# Pitch division by quadratic exposure

**Student:** Two sinusoidal exposures, the second shifted by half a period, deliver the same total dose everywhere. How can a resist record a pattern from them?

**Lecturer:** It can if it records something other than total dose. Let $J_1(x)$ and $J_2(x)$ be the irradiances of the two exposures. For any two numbers,

$$J_1^2+J_2^2=\tfrac12(J_1+J_2)^2+\tfrac12(J_1-J_2)^2 .$$

A uniform sum makes the first term uniform. The second term still varies with position, because it measures how unequally the light was divided between the two exposures. A resist that adds the squares therefore records that inequality.

**Student:** Then I want to see where the sinusoid comes from, and why the resist adds squares.

## The two exposures

**Lecturer:** First the optics. Two mutually coherent plane waves of vacuum wavelength $\lambda$ arrive through an immersion liquid of index $n_\ell$, at angles $+\beta$ and $-\beta$ to the surface normal. Both are polarized perpendicular to the plane of incidence, so their electric fields are parallel and add as scalars. The layers are isotropic and laterally uniform, and their optical properties stay constant during exposure.

The wavevector component along the surface is conserved at each interface. With $a=n_\ell\sin\beta$, it equals $\pm K$, where $K=2\pi a/\lambda$. The layer equations for this polarization depend on $K^2$, so both waves have the same depth dependence $u(z)$. With real positive amplitudes $A$ and $B$ and a suitable origin of $x$, the field amplitude is

$$E(x,z)=u(z)\left(Ae^{iKx}+Be^{-iKx}\right).$$

Its squared magnitude is

$$|E|^2=|u(z)|^2\left[A^2+B^2+2AB\cos(2Kx)\right].$$

Take the irradiance $J$ that drives the resist to be proportional to $|E|^2$. At a fixed depth,

$$J_1(x)=J_0(1+V\cos\theta),\qquad \theta=2Kx=\frac{2\pi x}{p},$$

with

$$p=\frac{\pi}{K}=\frac{\lambda}{2a},\qquad V=\frac{2AB}{A^2+B^2}.$$

**Student:** Is that $V$ the visibility in the usual sense?

**Lecturer:** I define the visibility of a non-negative pattern $f$ that is not zero everywhere as

$$\mathcal V[f]=\frac{f_{\max}-f_{\min}}{f_{\max}+f_{\min}} .$$

For $J_1$ the extremes are $J_0(1\pm V)$, so the definition returns $V$. Since $(A-B)^2\ge0$, we have $0<V\le1$, with $V=1$ for equal amplitudes. The depth factor $|u(z)|^2$ enters $J_0$ and leaves $V$ unchanged.

For the second exposure, change the phase of one beam by $\pi$. The interference term reverses sign:

$$J_2(x)=J_0(1-V\cos\theta).$$

Because $\cos(\theta-\pi)=-\cos\theta$, this is the first pattern moved by $p/2$.

## What each resist adds up

**Student:** Now the resist. Why not simply square the total dose?

**Lecturer:** Because that describes a different mechanism. Let $M(x,t)$ be the density of unconverted photosensitive units, initially $M_0$. The units stay in place, and conversion is irreversible. During exposure $j$, with $j=1,2$, the irradiance is $g(t)J_j(x)$, where the dimensionless function $g(t)$ describes the pulse train. Both exposures use the same pulse train, one after the other.

In a linear resist, the conversion rate is proportional to the instantaneous irradiance:

$$\frac{\partial M}{\partial t}=-C\,gJ_j\,M .$$

Dividing by $M$ and integrating through both exposures gives

$$\ln\frac{M_0}{M}=CG_1(J_1+J_2)=2CG_1J_0,\qquad G_1=\int g\,dt,$$

where the integral covers one exposure. The result does not depend on $x$. The pattern has cancelled.

In the idealized quadratic resist, the rate is proportional to the square of the instantaneous irradiance:

$$\frac{\partial M}{\partial t}=-\kappa\,g^2J_j^2\,M .$$

I also assume that the first exposure affects the second through $M$ alone: no excited intermediate survives the interval between them. The same integration gives

$$Q(x)\equiv\ln\frac{M_0}{M}=\kappa G_2\left(J_1^2+J_2^2\right),\qquad G_2=\int g^2\,dt .$$

I call $Q$ the effective exposure. The squares appear inside the time integral, before the two contributions are added.

**Student:** So if a linear resist had a strongly nonlinear developer, that would not help?

**Lecturer:** Not with these two exposures. A local developer that responds to $\ln(M_0/M)$ turns a uniform input into a uniform output, however nonlinear its response. The nonlinearity has to act before the exposures are summed.

**Student:** And if I fire both exposures at the same time, to save a step?

**Lecturer:** Suppose the two patterns are mutually incoherent, so that their irradiances add. The quadratic rate then contains

$(J_1+J_2)^2$, which is uniform because $J_1+J_2$ is. Compared with separate exposures, there is an additional cross term, twice the product

$$J_1J_2=J_0^2(1-V^2\cos^2\theta).$$

Its modulation cancels that of $J_1^2+J_2^2$. Separation in time removes this cross term.

## The half-period pattern

**Student:** Then expand the squares, without skipping the harmonic at the original period.

**Lecturer:** Set $q=\kappa G_2J_0^2$. The two contributions are

$$q(1+V\cos\theta)^2=q\left(1+V^2\cos^2\theta\right)+2qV\cos\theta,$$

$$q(1-V\cos\theta)^2=q\left(1+V^2\cos^2\theta\right)-2qV\cos\theta.$$

The terms linear in $\cos\theta$ have opposite signs and cancel. The quadratic terms are equal and add:

$$Q=2q\left(1+V^2\cos^2\theta\right).$$

Using $\cos^2\theta=\tfrac12(1+\cos2\theta)$,

$$Q(x)=q\left[2+V^2+V^2\cos\frac{4\pi x}{p}\right].$$

The cosine repeats when $x$ advances by $p/2$. The recorded period is therefore half the period of each exposure.

Its extremes are

$$Q_{\max}=2q(1+V^2),\qquad Q_{\min}=2q .$$

Hence

$$\boxed{\mathcal V[Q]=\frac{Q_{\max}-Q_{\min}}{Q_{\max}+Q_{\min}}=\frac{V^2}{2+V^2}}$$

**Student:** With perfect fringes I would have hoped for perfect visibility. Where is it lost?

**Lecturer:** At the minima of $Q$, where $\cos\theta=0$, each exposure still delivers $J_0$. Their squares leave the background $2q$. To find the upper bound, write

$$\frac{V^2}{2+V^2}=1-\frac{2}{2+V^2}.$$

This increases with $V$. Since $V\le1$, its largest value is $1/3$, reached at $V=1$. The maxima of $Q$ are then twice its minima.

**Student:** You assumed equal pulse trains. Does the cancellation depend on that?

**Lecturer:** Yes. Give the exposures different strengths $q_1$ and $q_2$. The term at the original period becomes

$$2(q_1-q_2)V\cos\theta .$$

It vanishes for $V>0$ when $q_1=q_2$. Otherwise, the values of $Q$ at $\theta=0$ and $\theta=\pi$ differ by $4(q_1-q_2)V$, so neighbouring features are unequal.

## From effective exposure to converted fraction

**Student:** A chemist would measure the fraction converted, not your logarithm. Does the same visibility apply?

**Lecturer:** The period is the same, but the visibility is lower at finite exposure. The converted fraction is

$$X=1-\frac{M}{M_0}=1-e^{-Q}.$$

It increases with $Q$, so its maxima and minima stay in the same places. Next write

$$\frac{X}{Q}=\int_0^1e^{-Qy}\,dy .$$

The right side decreases as $Q$ increases. For $V>0$ and $q>0$, this means

$$\frac{X_{\max}}{Q_{\max}}<\frac{X_{\min}}{Q_{\min}},\qquad\text{so}\qquad \frac{X_{\max}}{X_{\min}}<\frac{Q_{\max}}{Q_{\min}}.$$

If $r$ is the ratio of maximum to minimum, the visibility is $(r-1)/(r+1)=1-2/(r+1)$, which increases with $r$. Therefore $\mathcal V[X]<\mathcal V[Q]$.

As $q\to0$, the integral tends to 1 at every position. The two ratios then coincide, and

$$\lim_{q\to0}\mathcal V[X]=\frac{V^2}{2+V^2}.$$

The bound $1/3$ thus covers the converted fraction as well.

**Student:** Can such a weak modulation define separate lines at all?

**Lecturer:** In a model developer with a sharp threshold, yes. Let it distinguish places with $Q>Q_{\rm th}$ from places with $Q<Q_{\rm th}$, and choose $Q_{\rm th}=q(2+V^2)$. The condition $Q>Q_{\rm th}$ becomes $\cos2\theta>0$. Around $\theta=0$ this selects $-\pi/4<\theta<\pi/4$, a width of $p/4$. The gap to the next selected region also has width $p/4$.

## When the shift is slightly wrong

**Student:** And if the second exposure misses the half-period position?

**Lecturer:** Let its displacement be $p/2+s$, and define $\delta=2\pi s/p$. The second pattern is now $J_0[1-V\cos(\theta-\delta)]$. Expanding both squares gives

$$\begin{aligned}\frac Qq={}&2+V^2+2[V\cos\theta-V\cos(\theta-\delta)]\\&+\frac{V^2}{2}[\cos2\theta+\cos(2\theta-2\delta)].\end{aligned}$$

Apply the sum-to-product identities and set $\varphi=\theta-\delta/2$:

$$\frac Qq=2+V^2-4\left(V\sin\frac\delta2\right)\sin\varphi+V^2\cos\delta\cos2\varphi .$$

The term in $\sin\varphi$ has the original period. It has returned because the cancellation is incomplete.

**Student:** Does it make alternate peaks higher and lower?

**Lecturer:** Let us find the peaks. With $w=\sin\varphi$ and $\cos2\varphi=1-2w^2$, the position-dependent part is

$$V^2\cos\delta\,(1-2w^2)-4wV\sin\frac\delta2 .$$

For $\cos\delta>0$, this is a downward parabola in $w$. Its maximum is at

$$w=-\frac{\sin(\delta/2)}{V\cos\delta}.$$

Assume that this value lies between $-1$ and $1$, and define

$$\varepsilon=\arcsin\frac{\sin(\delta/2)}{V\cos\delta}.$$

Within one original period, the maxima lie at $\varphi=-\varepsilon$ and $\varphi=\pi+\varepsilon$. They have the same $w$, and therefore the same height. Their separations alternate between $\pi+2\varepsilon$ and $\pi-2\varepsilon$ in phase. Multiplication by $p/(2\pi)$ gives the distances

$$d_\pm=\frac p2\pm\frac{p\,\varepsilon}{\pi}.$$

For a small placement error, $\varepsilon=\tfrac12\delta/V$ to first order, so

$$d_\pm=\frac p2\pm\frac sV .$$

The peaks keep equal heights, but their spacing alternates. Lower fringe visibility increases this spacing error.

## Numerical illustration

**Student:** Put numbers on an immersion exposure.

**Lecturer:** Take an idealized quadratic ArF resist with $\lambda=$ 193 nm and set $a=$ 1.35. The model liquid has an index larger than $a$, so $\beta$ is a real angle. Let the fringe visibility be an assumed $V=$ 0.9, and let the exposure strength at the chosen depth be an assumed $q=$ 0.1.

Each exposure has period $p=\lambda/(2a)=$ 71.5 nm. With the correct shift of $p/2$, the recorded period is 35.7 nm. The effective exposure ranges from $2q=$ 0.200 to $2q(1+V^2)=$ 0.362, and its visibility is

$$\frac{V^2}{2+V^2}=0.288.$$

The converted fraction ranges from 0.181 to 0.304. Its visibility is 0.252, below that of $Q$, as the inequality requires. A threshold at the mean effective exposure gives lines and gaps that are each 17.9 nm wide.

How much of the fringe visibility survives in the resist? The plot compares the visibility $V$ of each exposure with those of the effective exposure $Q$ and of the converted fraction $X$, the latter at fixed $q=$ 0.1 and $q=1$. For $V>0$ both recorded visibilities lie below $V$: that of $Q$ rises to only $1/3$ at perfect fringes, and that of $X$ is lower still, especially at the stronger exposure.

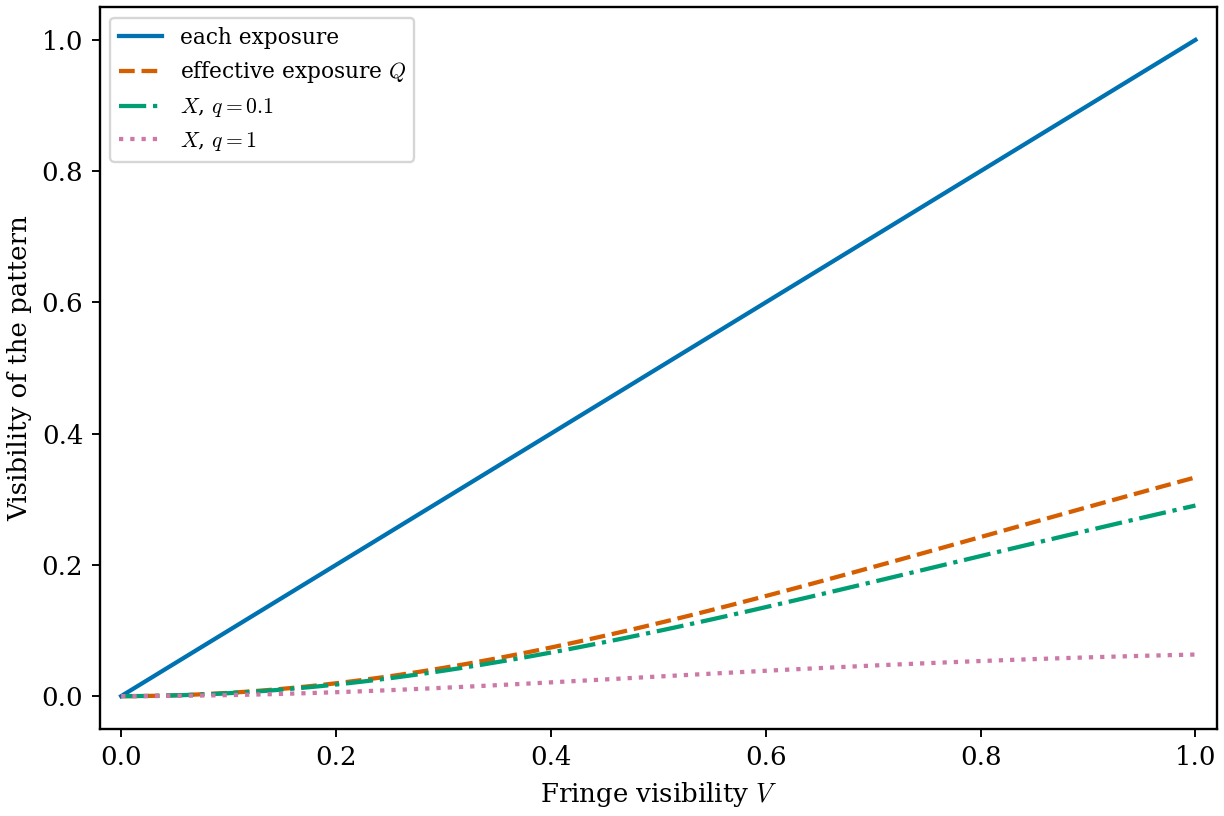

Now introduce a placement error $s=$ 1 nm. The phase error is $\delta=$ 0.0879 rad, and $\varepsilon=$ 0.0490 rad. The peak spacing then alternates between 36.9 nm and 34.6 nm. These values belong to the model resist with the assumed $V$ and $q$.